# One torque at θ = π/4: a two-level test of the anisotropy rule

**Student:** I want the uniaxial anisotropy of a tetragonally strained FeCo storage layer in a magnetic memory cell. That is an energy difference between two magnetization directions. How can one direction be enough?

**Lecturer:** Let $\theta$ be the angle between the spin direction $\mathbf n$ and the tetragonal axis $z$, and suppose that

$$E(\theta)=E(0)+K_1\sin^2\theta+K_2\sin^4\theta .$$

I call $T(\theta)=dE/d\theta$ the torque; the mechanical torque towards larger $\theta$ is $-T$. Differentiate:

$$T(\theta)=\sin 2\theta\,\left(K_1+2K_2\sin^2\theta\right).$$

At $\theta=\pi/4$ we have $\sin2\theta=1$ and $2\sin^2\theta=1$, so

$$T(\pi/4)=K_1+K_2=E(\pi/2)-E(0).$$

**Student:** Would another angle between $0$ and $\pi/2$ do?

**Lecturer:** Not for arbitrary $K_1$. Its coefficient is $\sin2\theta$, which must equal 1, and that fixes $\theta=\pi/4$. The coefficient of $K_2$ then comes out as 1 too.

**Student:** You still need a derivative. Doesn't that take two calculations at neighbouring angles?

**Lecturer:** The Hellmann–Feynman theorem avoids that. Take $E$ as the sum of occupied one-electron levels in a fixed potential, with a gap between occupied and empty levels at every angle. For a normalized eigenstate, $\varepsilon_i=\langle i|H|i\rangle$, and

$$\frac{d\varepsilon_i}{d\theta}=\Big\langle i\Big|\frac{\partial H}{\partial\theta}\Big|i\Big\rangle+\varepsilon_i\frac{d}{d\theta}\langle i|i\rangle .$$

The last term is zero because the norm stays 1. The change of the state with angle therefore drops out.

**Student:** But the exchange field turns with $\mathbf n$ as well. Why would $\partial H/\partial\theta$ contain spin–orbit coupling alone?

**Lecturer:** Use spin axes that turn with $\mathbf n$. This is a unitary rotation of spin space, so it leaves the levels unchanged. In those axes the exchange term no longer depends on $\theta$, and neither does the spin-independent part. The angle remains in the spin–orbit term $H_{\rm so}$, where the orbital momentum still refers to the crystal axes. Hence

$$T(\theta)=\sum_{i\ \rm occ}\Big\langle i\Big|\frac{\partial H_{\rm so}}{\partial\theta}\Big|i\Big\rangle .$$

## Two orbitals and one electron

**Student:** Show me a case in which I can check every step.

**Lecturer:** Take one site with two $d$ orbitals, $|xy\rangle$ at energy 0 and $|x^2-y^2\rangle$ at energy $\Delta>0$. Keeping this pair and leaving out the other three $d$ orbitals singles out the $z$ axis. One electron occupies the lower level. I take the exchange splitting to be infinite, so the spin stays along $\mathbf n$. This is a model for the setting, and its parameters are assumed, not properties of FeCo.

With $\mathbf L$ and $\mathbf S$ in units of $\hbar$, the coupling is $\xi\,\mathbf L\cdot\mathbf S$. For spin up along $\mathbf n$, the mean of $\mathbf S$ is $\mathbf n/2$, which leaves $(\xi/2)\,\mathbf n\cdot\mathbf L$.

**Student:** What happens to $L_x$ and $L_y$?

**Lecturer:** Both orbitals are built from $m=2$ and $m=-2$:

$$|x^2-y^2\rangle=\frac{|2\rangle+|-2\rangle}{\sqrt2},\qquad |xy\rangle=\frac{|2\rangle-|-2\rangle}{i\sqrt2}.$$

$L_x$ and $L_y$ change $m$ by one, so they have no matrix elements within this pair. For $L_z$ we find $\langle xy|L_z|x^2-y^2\rangle=2i$. In the order $xy$, $x^2-y^2$,

$$H(\theta)=\begin{pmatrix}0&i\xi\cos\theta\\-i\xi\cos\theta&\Delta\end{pmatrix},\qquad
\frac{\partial H}{\partial\theta}=\begin{pmatrix}0&-i\xi\sin\theta\\ i\xi\sin\theta&0\end{pmatrix}.$$

The lower level is

$$E(\theta)=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\xi^2\cos^2\theta}.$$

**Student:** Now the torque. May I save work and use the plain $xy$ orbital as the occupied state?

**Lecturer:** Try it. The diagonal elements of $\partial H/\partial\theta$ are zero, so you would get zero torque. The theorem needs the eigenstate of the full $H$, with spin–orbit coupling included. That state is

$$|v\rangle=\cos\varphi\,|xy\rangle+i\sin\varphi\,|x^2-y^2\rangle,\qquad \tan2\varphi=\frac{2\xi\cos\theta}{\Delta},$$

with $2\varphi$ between $0$ and $\pi/2$ for $\theta$ between $0$ and $\pi/2$. Its expectation value is

$$\langle v|\partial H/\partial\theta|v\rangle=\xi\sin\theta\,\sin2\varphi=\frac{\xi^2\sin\theta\cos\theta}{\sqrt{\Delta^2/4+\xi^2\cos^2\theta}} .$$

Differentiating $E(\theta)$ directly gives the same expression. The Hellmann–Feynman part thus holds at every angle, for any $\xi$.

**Student:** And if a second electron with the same spin fills the upper level?

**Lecturer:** Then the sum of the two levels is the trace of $H$, which is $\Delta$ at every angle. The two torques cancel. The sum over occupied states matters.

## The two sides of the rule

**Student:** Back to one electron. Put in $\pi/4$ and compare.

**Lecturer:** The two sides are

$$T(\pi/4)=\frac{\xi^2}{2\sqrt{\Delta^2/4+\xi^2/2}},\qquad
E(\pi/2)-E(0)=\sqrt{\frac{\Delta^2}{4}+\xi^2}-\frac{\Delta}{2}.$$

**Student:** Those are different formulas. Has the rule failed?

**Lecturer:** Its premise has: this $E(\theta)$ does not stop at $\sin^4\theta$. Expand in small $\xi/\Delta$ and keep terms through $\xi^4$:

$$E(\theta)\to-\frac{\xi^2}{\Delta}\cos^2\theta+\frac{\xi^4}{\Delta^3}\cos^4\theta .$$

With $\cos^2\theta=1-\sin^2\theta$, this has the assumed form, with

$$K_1=\frac{\xi^2}{\Delta}-\frac{2\xi^4}{\Delta^3},\qquad K_2=\frac{\xi^4}{\Delta^3}.$$

The torque of this truncated energy at $\pi/4$ and its energy difference are both $\xi^2/\Delta-\xi^4/\Delta^3$. To this order the model shows the rule exactly. The full expressions first part at sixth order:

$$\big[E(\pi/2)-E(0)\big]-T(\pi/4)=\frac{\xi^6}{2\Delta^5}+\dots$$

**Student:** Can you say which side is larger without expanding?

**Lecturer:** Yes. Write $a=\Delta/2$ and $b=\sqrt{\Delta^2/4+\xi^2}$, so that $\xi^2=b^2-a^2$. Then

$$E(\pi/2)-E(0)=\frac{\xi^2}{a+b},\qquad T(\pi/4)=\frac{\xi^2}{\sqrt{2(a^2+b^2)}} .$$

The first denominator is twice the mean of $a$ and $b$, the second twice their root mean square. For $\xi\neq0$ we have $a\neq b$, and the root mean square exceeds the mean. In this model the torque at $\pi/4$ is therefore smaller than the energy difference.

**Student:** I'd like numbers, including a case that strains the rule.

**Lecturer:** Assume $\xi=$ 60 meV, and two assumed splittings, $\Delta=$ 300 meV and $\Delta=$ 60 meV. For the table I expand the full $E(\theta)$ in powers of $\sin^2\theta$ at fixed $\xi$ and $\Delta$:

$$K_1=\frac{\xi^2}{2b},\qquad K_2=\frac{\xi^4}{8b^3},\qquad K_3=\frac{\xi^6}{16b^5},$$

where $K_3$ multiplies $\sin^6\theta$. These coefficients contain all orders in $\xi$, so they differ from the truncated ones above.

| Energy per site in meV | Δ = 300 meV | Δ = 60 meV |
|---|---|---|
| $K_1$ | 11.142 | 26.833 |
| $K_2$ | 0.3842 | 5.367 |
| $K_3$ | 0.0265 | 2.15 |
| $K_1+K_2$ | 11.526 | 32.199 |
| $T(\pi/4)$ | 11.547 | 34.641 |
| $E(\pi/2)-E(0)$ | 11.555 | 37.082 |

The ratio of torque to energy difference is 0.99931 for the larger splitting and 0.93417 for the smaller one.

Comparing the two sides of the rule can be continued to other splittings: the figure shows the ratio $T(\pi/4)/[E(\pi/2)-E(0)]$ against $\Delta$, with $\xi$ held at 60 meV. The ratio stays below 1 and climbs towards it as $\Delta$ grows; the vertical lines mark the two splittings of the table.

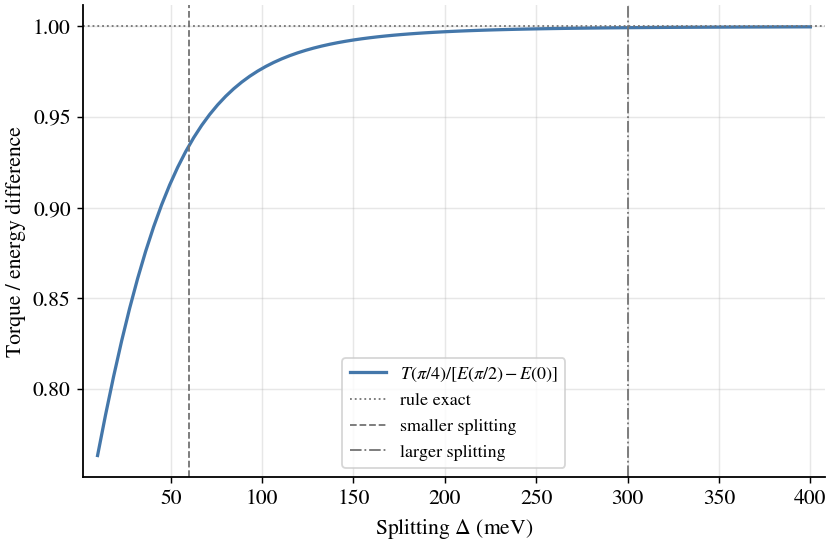

**Student:** How does the $K_3$ term enter the two sides?

**Lecturer:** Differentiate $K_3\sin^6\theta$ at $\pi/4$. It contributes $3K_3/4$ to the torque, but $K_3$ to the energy difference. So a sixth-order term enters the torque with three quarters of the weight it should have.

## Could a better model remove the mismatch?

**Student:** Then choose a model whose energy stops at $\sin^4\theta$. Surely a few more levels would do it?

**Lecturer:** No finite number will, if $H$ is linear in $\mathbf n$. Let $H(\theta)=A+B\cos\theta+C\sin\theta$ be the finite matrix for all the electrons together, so that the sum of occupied levels is one of its eigenvalues. Suppose that this eigenvalue were

$$E(\theta)=E(0)+K_1\sin^2\theta+K_2\sin^4\theta .$$

Then $\det[H(\theta)-E(\theta)]=0$ for all real $\theta$. The determinant is an analytic function of $\theta$, so it would vanish for complex $\theta$ too. Put $\theta=iy$ with large positive $y$. The entries of $H$ grow no faster than $e^{y}$, and so do its eigenvalues. But $\sin^2(iy)=-\sinh^2y$ grows as $e^{2y}$, and $\sin^4(iy)$ as $e^{4y}$. The two statements agree only if $K_1=K_2=0$.

**Student:** So for such a finite model with anisotropy, the two-constant form is a truncation.

**Lecturer:** Yes, and the two parts of the method have different standing. The Hellmann–Feynman torque is the derivative of the level sum under the premises we stated. The two-constant form justifies reading that torque as an energy difference.

**Student:** Suppose I don't want to assume that form.

**Lecturer:** Then integrate the torque:

$$E(\pi/2)-E(0)=\int_0^{\pi/2}T(\theta)\,d\theta .$$

In our model this returns the full energy difference for either splitting. The price is that you need the occupied states at more than one angle. With the two-constant form, the eigenstates at $\theta=\pi/4$ suffice.